Question: What does a path integral with P beads give for the harmonic oscillator when P is finite?

I want to understand the discretisation error in path-integral simulations of nuclei on a case that can be solved by hand. For a harmonic oscillator represented by a ring polymer of P beads, is there a closed form for the partition function and the mean energy before the limit P → ∞ is taken? How does the error depend on P and on temperature, does a virial energy estimator remove it, and what happens if I cool the system without adding beads? As a concrete case, how many beads would the optical phonon of diamond need at 100 K?

Answer

There is a closed form for every P. The ring-polymer integral is Gaussian, its matrix is diagonalised by a discrete Fourier transform, and the product of the eigenvalues collapses to a hyperbolic sine. The error, its bounds and the low-temperature behaviour all follow from that expression.

1. Premises and notation

Take one coordinate q with momentum p, mass m and angular frequency ω > 0:

H = K + V,   K = p²/(2m),   V = mω²q²/2.

The ensemble is canonical at temperature T, with β = 1/(kT) and k Boltzmann's constant. The number of beads P is a positive integer, and τ = β/P. Define two dimensionless quantities,

u = βħω,   x = τħω = u/P.

The discretisation is the primitive (second-order Trotter) factorisation, which defines

Z_P = Tr[(exp(−τV/2) exp(−τK) exp(−τV/2))^P].   (1)

Averages ⟨…⟩ are taken over the bead distribution that (1) generates. "Error" below means the effect of finite P on these averages; sampling noise and the time step of an integrator are no part of the problem as posed.

The reference is the quantum oscillator. Its levels are (r + 1/2)ħω with r = 0, 1, 2, …, and summing the geometric series of Boltzmann factors gives

Z = 1/(2 sinh(u/2)),   E = −∂ ln Z/∂β = (ħω/2) coth(u/2).   (2)

2. From the trace to a Gaussian integral

Insert a complete set of position states between each pair of the P factors in (1). The potential is diagonal in position. For the kinetic factor, a Gaussian integral over momentum gives

⟨q|exp(−τK)|q′⟩ = √(m/(2πħ²τ)) exp(−m(q − q′)²/(2ħ²τ)).

Each position q_j receives two half-factors of the potential, and the trace closes the chain into a ring, q_(P+1) = q_1. Therefore

Z_P = (m/(2πħ²τ))^(P/2) ∫ dq_1 … dq_P exp(−W),

W = Σ_j [m(q_(j+1) − q_j)²/(2ħ²τ) + τmω²q_j²/2],   (3)

with j running from 1 to P. Substitute q_j = √(ħ²τ/m) y_j. The Jacobian cancels the dimensional part of the prefactor, and the potential term becomes x²y_j²/2:

Z_P = (2π)^(−P/2) ∫ dy_1 … dy_P exp(−yᵀAy/2),

yᵀAy = Σ_j [(y_(j+1) − y_j)² + x²y_j²].

Let S be the cyclic shift, (Sy)_j = y_(j+1), and I the unit matrix. Since SᵀS = I, the spring term has the matrix (S − I)ᵀ(S − I) = 2I − S − Sᵀ, so

A = (2 + x²)I − S − Sᵀ.

This form includes P = 1, where S = I, and P = 2, where two springs join the same pair of beads.

3. Normal modes of the ring

Put w = exp(2πi/P). For n = 0, 1, …, P − 1, the vector with components w^(jn) is an eigenvector of S with eigenvalue w^n, and of Sᵀ = S⁻¹ with eigenvalue w^(−n). The eigenvalues of A are thus

λ_n = 2 + x² − 2 cos(2πn/P) = x² + 4 sin²(πn/P).   (4)

All are positive. Because A is real and symmetric, an orthogonal change to real coordinates a_n turns the exponent into −Σ_n λ_n a_n²/2. Each integral contributes √(2π/λ_n), and the factors of 2π cancel:

Z_P = Π_n λ_n^(−1/2),   ⟨a_n²⟩ = 1/λ_n.   (5)

4. The product in closed form

Define θ > 0 by

sinh(θ/2) = x/2.   (6)

Then 2 cosh θ = 2 + 4 sinh²(θ/2) = 2 + x², and each eigenvalue factorises, as multiplying out confirms:

λ_n = 2 cosh θ − w^n − w^(−n) = e^θ (1 − e^(−θ) w^n)(1 − e^(−θ) w^(−n)).

The numbers w^n are the P roots of z^P = 1, which implies Π_n (1 − z w^n) = 1 − z^P for any z. The numbers w^(−n) are the same roots in another order. Using this identity twice with z = e^(−θ),

Π_n λ_n = e^(Pθ) (1 − e^(−Pθ))² = 4 sinh²(Pθ/2).

Inserting this in (5) gives the partition function:

Z_P = 1/(2 sinh(Pθ/2)).   (7)

For P = 1, equation (6) makes this 1/u, the classical partition function. For small x, inverting (6) gives θ = x − x³/24 + O(x⁵). Hence Pθ → u as P → ∞ at fixed T, and Z_P tends to the Z of (2).

5. The energy

Define E_P = −∂ ln Z_P/∂β at fixed P, so that x and θ both vary with β. Introduce

s = cosh(θ/2) = √(1 + x²/4).

Differentiating (6) gives dθ/dx = 1/s, and ∂x/∂β = ħω/P. By the chain rule,

E_P = (P/2) coth(Pθ/2) · (1/s) · (ħω/P),

that is,

E_P = (ħω/2) coth(Pθ/2)/√(1 + x²/4).   (8)

A second form follows from differentiating the product (5) instead. Since ∂λ_n/∂β = 2x²/β,

E_P = kT Σ_n x²/(x² + 4 sin²(πn/P)).   (9)

The mode n = 0 contributes kT, and each of the other modes contributes between 0 and kT. It follows that

kT ≤ E_P ≤ PkT.   (10)

6. Three estimators with the same mean

Differentiating (3) under the integral sign, with τ = β/P, shows that E_P is the mean of the primitive estimator

e_prim = P/(2β) − (mP/(2ħ²β²)) Σ_j (q_(j+1) − q_j)² + (1/P) Σ_j V(q_j).

The virial estimator is defined as

e_vir = (1/P) Σ_j [V(q_j) + q_j V′(q_j)/2].

For the harmonic potential it equals (mω²/P) Σ_j q_j² = kT x² Σ_j y_j². An orthogonal transformation preserves the sum of squares, so (5) gives ⟨e_vir⟩ = kT x² Σ_n 1/λ_n, which is (9). All beads are equivalent under the cyclic shift, so this also yields the mean-square displacement of a bead:

⟨q_j²⟩ = E_P/(mω²).

The centroid-virial estimator uses the centroid q_c = (1/P) Σ_j q_j:

e_cv = kT/2 + (1/P) Σ_j [V(q_j) + (q_j − q_c)V′(q_j)/2].

Here it reduces to e_vir + kT/2 − mω²q_c²/2. The mode n = 0 has a_0 = Σ_j y_j/√P and λ_0 = x², whence ⟨q_c²⟩ = ħ²τ/(mPx²) = kT/(mω²). The two extra terms cancel on average. All three estimators therefore have the mean E_P, and switching among them leaves the finite-P error unchanged.

7. Sign and size of the error

Let δ = E_P/E − 1 be the relative error, and write t = θ/2. Then u/2 = P sinh t, and dividing (8) by (2) gives

1 + δ = tanh(P sinh t)/(cosh t · tanh(Pt)).   (11)

For an upper bound, note that tanh z/z decreases for z > 0, so tanh(bz) < b tanh z whenever b > 1. Choosing b = sinh t/t and z = Pt gives 1 + δ < tanh t/t < 1.

For a lower bound, sinh t > t makes the ratio of the two hyperbolic tangents in (11) exceed 1. Thus 1 + δ > (1 + x²/4)^(−1/2). The convex function (1 + v)^(−1/2) lies above its tangent 1 − v/2 at v = 0, and setting v = x²/4 gives 1 + δ > 1 − x²/8. Together,

−x²/8 < δ < 0   (12)

for every P ≥ 1 and every T > 0. The discretised energy lies below the quantum energy, and a sufficient condition for |δ| < ε is

P ≥ βħω/√(8ε).   (13)

To find the leading error at fixed T, use Pθ/2 = u/2 − ux²/48 + O(x⁴). The derivative of coth z is −1/sinh² z, and 2 sinh(u/2) cosh(u/2) = sinh u, so

coth(Pθ/2)/coth(u/2) = 1 + ux²/(24 sinh u) + O(x⁴).

Multiplying by 1/s = 1 − x²/8 + O(x⁴) gives

δ = −(x²/8) [1 − u/(3 sinh u)] + O(x⁴).   (14)

The error falls as 1/P². The bracket runs from 2/3 at u → 0 to 1 at u → ∞. At low temperature and with enough beads, meaning u ≫ 1 and x ≪ 1, the relative error is therefore −x²/8 to leading order, so the constant 1/8 in (12) cannot be reduced.

8. Two ways of cooling

First let T → 0 with x held fixed, so that P grows as 1/T. Both hyperbolic tangents in (11) tend to 1, and

δ → (1 + x²/4)^(−1/2) − 1 = −x²/8 + 3x⁴/128 + O(x⁶).

The zero-point energy is retained, with a relative error set by x.

Now let T → 0 with P held fixed. Then x → ∞, every term of the sum (9) tends to 1, and

E_P/(PkT) → 1.   (15)

The energy vanishes as PkT, like that of P classical oscillators, and the zero-point energy is lost. The two limits do not commute: P → ∞ followed by T → 0 gives ħω/2, while the opposite order gives 0.

For the heat capacity C_P = ∂E_P/∂T at fixed P, the limits P → ∞ and T → 0 also fail to commute. Differentiating (8), with ∂x/∂T = −x/T and ds/dx = x/(4s), gives

C_P/k = u²/(4s² sinh²(Pθ/2)) + Px³ coth(Pθ/2)/(8s³).   (16)

As P → ∞ at fixed T, the first term tends to the quantum value C/k = u²/(4 sinh²(u/2)). The second is a discretisation term with the leading form u³ coth(u/2)/(8P²). As T → 0 at fixed P, the first term vanishes and the second tends to P, so C_P → Pk although C → 0.

9. The diamond optical phonon at 100 K

Model the phonon as a single harmonic normal mode with wavenumber ν̃ = 1332 cm⁻¹, the compiled value for the transverse optical phonon of diamond (listed in arXiv:cond-mat/0412643, temperature not stated). The model takes this wavenumber to hold at 100 K. The mass drops out of (8), so no further material datum enters. With ω = 2πcν̃ and c the speed of light,

ħω = 165.1 meV,   kT = 8.617 meV,   u = 19.16.

Equation (2) gives E = 82.57 meV, which exceeds ħω/2 by the fraction 2/(e^u − 1) = 9.5 × 10⁻⁹. Equation (8) gives the following values, listed beside the bounds from (10) and (12).

P | x | E_P (meV) | PkT (meV) | δ | −x²/8
2 | 9.58 | 16.87 | 17.2 | −0.796 | −11.5
8 | 2.40 | 52.92 | 68.9 | −0.359 | −0.717
16 | 1.20 | 70.84 | 137.9 | −0.142 | −0.179
32 | 0.599 | 79.10 | 275.8 | −0.0420 | −0.0448
64 | 0.299 | 81.66 | 551.5 | −0.0110 | −0.0112
128 | 0.150 | 82.34 | 1103.0 | −0.00279 | −0.00280

At P = 2 the ratio E_P/(PkT) is 0.979, close to the limit (15). At P = 128 the error is 0.996 times −x²/8, close to the low-temperature form of (14).

On cooling, every curve of E_P at fixed P falls away from the quantum energy and approaches PkT, while E levels off at the zero-point value ħω/2. The figure shows (8) for P = 2, 8, 32 and 128 together with (2), against temperature on logarithmic axes, with ν̃ held at 1332 cm⁻¹ and the temperature of the table, 100 K, marked. Adding beads moves the departure to a lower temperature but does not remove it, since x = ħω/(PkT) eventually becomes large for any fixed P.

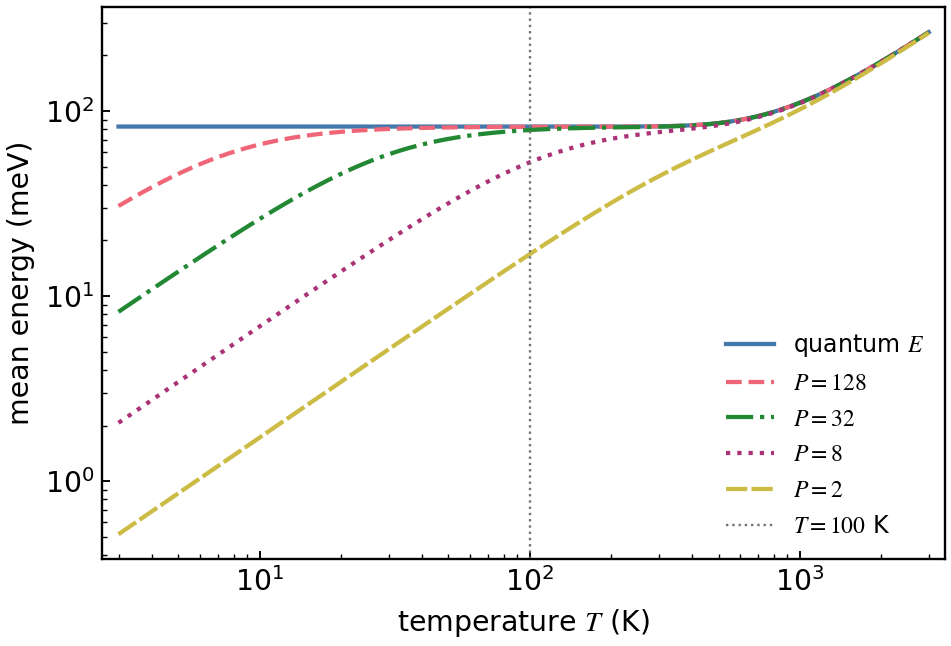

For a relative tolerance ε = 0.01 on the energy, condition (13) reads P ≥ 67.8, so P = 68 suffices. Equation (8) confirms this: the energy is too low by 0.978 % with 68 beads, and by 1.007 % with one bead fewer.

With those 68 beads, equation (16) gives C_P/k = 0.185, against the quantum value C/k = 1.75 × 10⁻⁶. The bead number that meets the tolerance for the energy of this mode thus overestimates its heat capacity by a factor of 1.1 × 10⁵.